The curves describe a linear M–N–C unit whose bending nitrogen p pair donates nothing to the metal. Bending by $\theta$ costs frame energy (lost σ bonding, M···R repulsion) and gains energy by mixing the pair with the empty N–C σ* orbital. This is a one-electron model with round parameters, not fitted to any compound. The question is how far $k\theta^2/2$, with $k$ the curvature at 180°, can replace the full expression.

Panel (a) can be read to about 0.01–0.02 eV, panel (b) to about 0.01. The ratios are parabola over full expression, each component having its own parabola.

| $\theta$ | frame cost (eV) | mixing (eV) | frame ratio | mixing ratio |
|---|---|---|---|---|
| 20° | 0.12 | −0.08 | 1.01 | 1.04 |
| 40° | 0.47 | −0.27 | 1.04 | 1.19 |
| 60° | 1.00 | −0.49 | 1.10 | 1.49 |

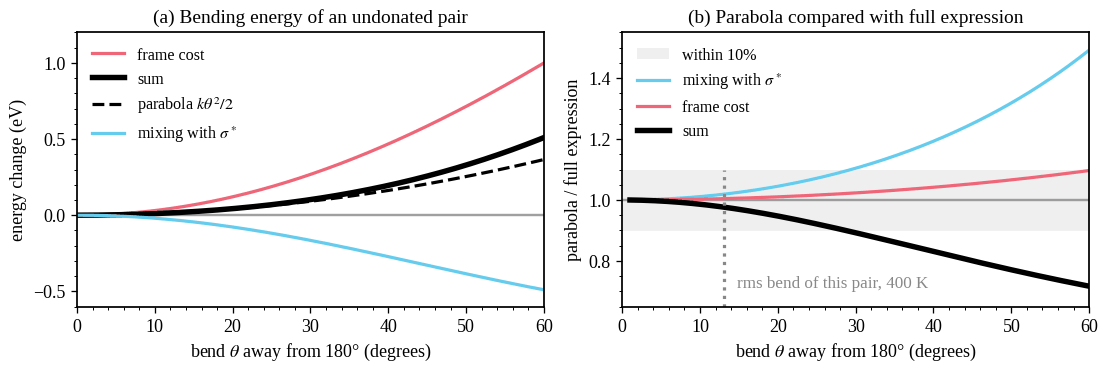

Both ratio columns lie above 1, yet the black curve in (b) runs below 1. Converting the ratios into energies shows why. At 60° the frame parabola is too high by $1.00 \times 0.10 = 0.10$ eV, while the mixing parabola is too deep by $0.49 \times 0.49 = 0.24$ eV. The net error is −0.14 eV, to be set against a sum of only $1.00 - 0.49 = 0.51$ eV. That is an underestimate of about 27%, which the right-hand end of the black curve confirms within reading error.

The mixing error wins because mixing depends on $\sin^2\theta$, which flattens much sooner than the frame's $1-\cos\theta$. The subtraction then magnifies it: at 40° the net error is only about −0.03 eV, but the sum is just 0.20 eV. A frame term that stays within 10% across the whole panel therefore says little about the quality of the total.

**Range.** For 10% accuracy in the bending energy, follow the black curve to the lower edge of the grey band. It leaves just short of 30°, so the parabola serves for M–N–C angles from 180° down to a little over 150°. The dotted line marks the classical root-mean-square bend in one plane at 400 K, about 13°; its crossing with the black curve gives the error for a typical thermal bend. Even twice that bend, 26°, is still inside the band.

The range belongs to this balance of terms. With a softer frame, $k$ shrinks towards zero while the net $\theta^4$ term does not, so the 10% limit moves to smaller angles. The parabola is thus least reliable for pairs that are only just linear.